## Appendix: The gate accumulation layer in the polarity gap of oxide breakdown

### Result and premises

An n+ polysilicon gate lies on a thin oxide over heavily doped p-silicon. The gate voltage is $+V$ or $-V$ relative to the substrate, with $V>|V_{FB}|$, and the oxide holds no charge. Let $v_+$ and $v_-$ be the magnitudes of the oxide drop at the two polarities. The lifetime is taken as $t_\pm=t_0\exp(-\gamma_V v_\pm)$ with the same $t_0$ and $\gamma_V$ for both, which isolates the electrostatic part of the polarity gap:

$$\frac{t_-}{t_+}=e^{\gamma_V\Delta V},\qquad \Delta V=v_+-v_- .$$

If the gate drops no voltage at negative bias, then

$$\Delta V=-2V_{FB}-\psi_{inv}-\psi_{poly}+|\psi_{acc}| .$$

Here $\psi_{inv}$ and $\psi_{acc}$ are the substrate surface potentials in inversion and accumulation, and $\psi_{poly}>0$ is the depletion drop in the gate at positive bias. The assumption examined here is the missing gate drop at negative bias.

### Where the assumption enters

The gate voltage is the sum of the flat-band voltage, the substrate surface potential, the oxide drop and the gate drop. At positive bias,

$$V=V_{FB}+\psi_{inv}+v_++\psi_{poly}.$$

At negative bias the gate carries negative charge, so electrons accumulate at its oxide interface. The potential there lies above that of the gate interior by $\psi_g>0$. The gate drop therefore has the same sign as the oxide drop:

$$-V=V_{FB}-|\psi_{acc}|-v_--\psi_g .$$

Subtracting the two oxide drops gives

$$\Delta V=-2V_{FB}-\psi_{inv}-\psi_{poly}+|\psi_{acc}|+\psi_g .$$

The assumption sets $\psi_g=0$. Yet without oxide charge the electric displacement $D=C_{ox}v_-$ is the same at both interfaces, where $C_{ox}=\varepsilon_{ox}/t_{ox}$ is the capacitance per area. The gate accumulation layer thus carries as much charge per area as the substrate layer whose drop $|\psi_{acc}|$ is retained.

### The accumulation drop

Both electrodes are treated semiclassically, with parabolic bands, full ionisation and local equilibrium. The Fermi–Dirac integrals are normalised as

$$F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{s^j\,ds}{1+e^{s-\eta}},\qquad \frac{dF_{3/2}}{d\eta}=F_{1/2}.$$

In the gate, let $u$ be the local potential above the interior in units of $kT/q$. With donor density $N_D=N_CF_{1/2}(\eta_g)$, Poisson's equation reads

$$\frac{d^2u}{dx^2}=\frac{q^2}{\varepsilon_s kT}\left[N_CF_{1/2}(\eta_g+u)-N_D\right].$$

Here $\eta_g$ is the Fermi level above the conduction band edge divided by $kT$, and $N_C=2(m_CkT/2\pi\hbar^2)^{3/2}$. Multiplying by $du/dx$ and integrating from the neutral interior, where $u$ and $du/dx$ vanish, gives at the interface

$$\frac{(C_{ox}v_-)^2}{2\varepsilon_s kT}=N_C\left[F_{3/2}(\eta_g+u_g)-F_{3/2}(\eta_g)\right]-N_Du_g,\qquad \psi_g=\frac{kT}{q}u_g .$$

The accumulated substrate obeys the same equation with $N_C,N_D,\eta_g,u_g$ replaced by $N_V,N_A,\eta_p,u_a$. Here $\eta_p$ is the valence band edge above the Fermi level divided by $kT$, $N_V$ contains the hole mass $m_V$, $N_A=N_VF_{1/2}(\eta_p)$ and $|\psi_{acc}|=(kT/q)u_a$.

### First correction

Let $v_0$ be the negative-bias oxide drop under the assumption, so that $v_0+|\psi_{acc}|(v_0)=V+V_{FB}$. With the gate drop restored, the condition becomes

$$v_-+|\psi_{acc}|(v_-)+\psi_g(v_-)=V+V_{FB}.$$

Put $v_-=v_0-\delta$ and keep terms of first order in $\psi_g$. Then

$$\delta_1=\frac{\psi_g(v_0)}{1+r},\qquad r=\left.\frac{d|\psi_{acc}|}{dv}\right|_{v_0}.$$

Differentiating the substrate equation gives the slope

$$r=\frac{C_{ox}^2v_0}{\varepsilon_s q\left[N_VF_{1/2}(\eta_p+u_a)-N_A\right]} .$$

Since $F_{1/2}$ increases with its argument, $r>0$. The denominator $1+r$ accounts for the slight relaxation of the substrate layer when the oxide drop falls. The positive-bias drop $v_+$ is unchanged, so

$$\Delta V\to\Delta V+\delta_1,\qquad \frac{t_-}{t_+}\to\frac{t_-}{t_+}\,e^{\gamma_V\delta_1}.$$

The correction widens the polarity gap.

### Size in heavily doped p-silicon

The model system has $T$ = 300 K, $V$ = 3.5 V, $t_{ox}$ = 3 nm, $N_A$ = 5 × 10¹⁸ cm$^{-3}$ and $N_D$ = 10²⁰ cm$^{-3}$. Both electrodes use the compiled values for silicon: a band gap of 1.12 eV at 300 K (Wing 2021) and a static dielectric constant of 11.7 (Ioffe Institute). The assumed parameters are the relative oxide permittivity 3.9, the density-of-states masses $m_C$ = 1.1 $m_e$ and $m_V$ = 0.8 $m_e$, and $\gamma_V$ = 10 V$^{-1}$.

With equal electron affinities and gaps in the two electrodes,

$$V_{FB}=-\frac{E_g+kT(\eta_g+\eta_p)}{q},$$

which is −1.15 V.

At positive bias the same integration of Poisson's equation, now with the inversion electrons and the ionised acceptors, gives

$$\frac{(C_{ox}v_+)^2}{2\varepsilon_s kT}=N_CF_{3/2}(\eta_n+u_i)+N_Au_i-N_VF_{3/2}(\eta_p),$$

where $\eta_n=-E_g/kT-\eta_p$ and $\psi_{inv}=(kT/q)u_i$. For the depleted gate, with its holes neglected,

$$\frac{(C_{ox}v_+)^2}{2\varepsilon_s kT}=N_Du_d-N_CF_{3/2}(\eta_g),\qquad \psi_{poly}=\frac{kT}{q}u_d .$$

These two equations omit $F_{3/2}(\eta_p-u_i)$, $F_{3/2}(\eta_n)$ and $F_{3/2}(\eta_g-u_d)$. Because $F_{3/2}(x)<e^x$, each omitted integral is below 2.3 × 10⁻⁶.

Together with the voltage sum, they yield $\psi_{inv}$ = 1.26 V, $\psi_{poly}$ = 0.398 V and $v_+$ = 2.99 V. The surface potential in inversion exceeds $E_g/q$.

At negative bias, the assumption gives $|\psi_{acc}|$ = 0.208 V. The gate drop evaluated at the resulting $v_0$ is $\psi_g$ = 0.123 V, or 59 % of the retained substrate term. With $r$ = 0.070, the first correction is $\delta_1$ = 0.115 V.

The oxide drop $v$ is plotted against the potential drop across each accumulation layer, with $T$ = 300 K, $t_{ox}$ = 3 nm, $N_A$ = 5 × 10¹⁸ cm$^{-3}$ and $N_D$ = 10²⁰ cm$^{-3}$ held fixed. The horizontal line at $v_0$ = 2.14 V meets the gate curve at 0.123 V and the substrate curve at 0.208 V. At the same oxide drop the gate layer thus takes up less voltage than the substrate layer, but not a negligible amount.

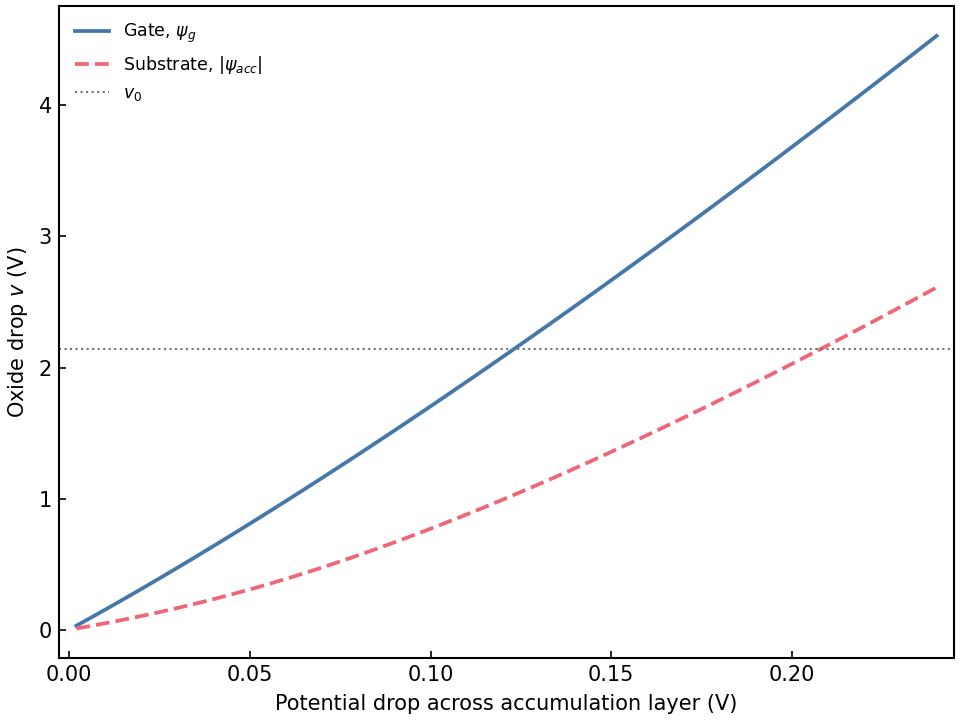

| Treatment of the gate at negative bias | $v_-$ (V) | $\Delta V$ (V) | $t_-/t_+$ |
|---|---|---|---|
| No gate drop | 2.14 | 0.851 | 4970 |
| First correction | 2.03 | 0.966 | 1.57 × 10⁴ |
| Full solution of the voltage sum | 2.03 | 0.961 | 1.49 × 10⁴ |

The first correction changes $\Delta V$ by 14 % and multiplies the lifetime ratio by 3.16. The full solution gives a shift of 0.110 V, so the first correction overestimates the shift. These values belong to the model with its assumed parameters. Within it, the gate accumulation drop must be included whenever the lifetime ratio is wanted to better than the factor just found.